Question: How does the defocus contrast loss of a dipole respond to one change at a time?

I image lines of pitch p = 160 nm with dry ArF light (λ = 193 nm, gap index assumed to be n = 1) at NA = 0.85. The dipole has two uniform circular poles with σ_r = 0.15, centred at the optimum tilt. At a defocus of z = 150 nm, what happens to the relative contrast loss if I change one of these?

(a) σ_r becomes 0.20.
(b) The pitch becomes 140 nm, with the poles re-centred.
(c) A liquid of assumed index 1.4 fills the gap; NA, pitch and z stay.
(d) NA becomes 0.75, with σ_r held.

Answer

The loss rises in (a) and (b) and falls in (c) and (d).

Premises: scalar fields, paraxial defocus, and order amplitudes that are the same for every source point. Pupil coordinates are n times the direction cosines, λ is the vacuum wavelength, and z is measured in the gap medium. A pole has radius r = σ_r NA and is centred at λ/(2p) along the pitch direction. In all five cases λ/(2p) + r < NA, so both orders pass unclipped, and 3λ/(2p) − r > NA, so no third order enters.

Why contrast is lost

A source point offset by ξ from the pole centre, along the pitch direction, sends the two orders to ξ ± λ/(2p). Defocus gives a wave at pupil coordinate u the phase −πzu²/(nλ), so the orders acquire a phase difference of −2πzξ/(np). The fringe therefore moves sideways by ξz/n.

Adding the intensities from the whole disc blurs the fringe. The sine parts cancel by symmetry, and the mean cosine multiplies the in-focus contrast by

M = 2 J₁(q)/q, with q = 2πrz/(np).

The second pole is the mirror image of the first and gives the same M. For small q,

M = 1 − q²/8 + q⁴/192 − …

so to leading order the loss 1 − M scales as [σ_r NA z/(np)]².

Prediction by reasoning

(a) Larger poles spread the fringe shifts further. The loss rises, by a factor of about (0.20/0.15)² = 1.78.
(b) The shifts stay the same but take up more of a shorter period. The loss rises, by about (160/140)² = 1.31.
(c) The same ξ is a smaller angle in the liquid, so the shifts shrink. The loss falls, to about 1/1.4² = 0.510 of its value.
(d) At fixed σ_r, a smaller NA makes r smaller. The loss falls, to about (0.75/0.85)² = 0.779 of its value.

The q⁴ term reduces the loss by a larger fraction at larger q, so the full ratios should lie slightly closer to 1.

Calculation with the full M

Start: q = 0.751, M = 0.931, loss 6.89 %
(a) q = 1.00, M = 0.880, loss 12.0 %, ratio to start 1.75
(b) q = 0.858, M = 0.911, loss 8.93 %, ratio 1.30
(c) q = 0.536, M = 0.964, loss 3.55 %, ratio 0.516
(d) q = 0.663, M = 0.946, loss 5.39 %, ratio 0.783

All four signs agree with the reasoning, and each ratio lies between its quadratic estimate and 1. Each loss is relative to the in-focus contrast of its own case.

The starting dipole (p = 160 nm, NA = 0.85, σ_r = 0.15, n = 1) is compared with the four single changes in the plot of loss against defocus, where everything except z keeps its value in each case. The order of the five curves is the same throughout the plotted range, with (a) and (b) above the start and (d) and (c) below it. The gaps between them widen as z grows, and the vertical line marks z = 150 nm.

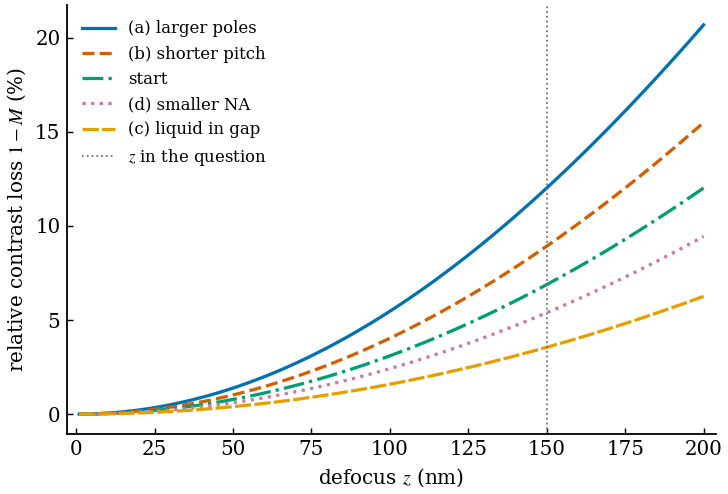

In (d), NA acts through the pole size alone. If you lowered NA to 0.75 but kept r itself at 0.128, both orders would still pass unclipped, q would stay the same, and so would the loss.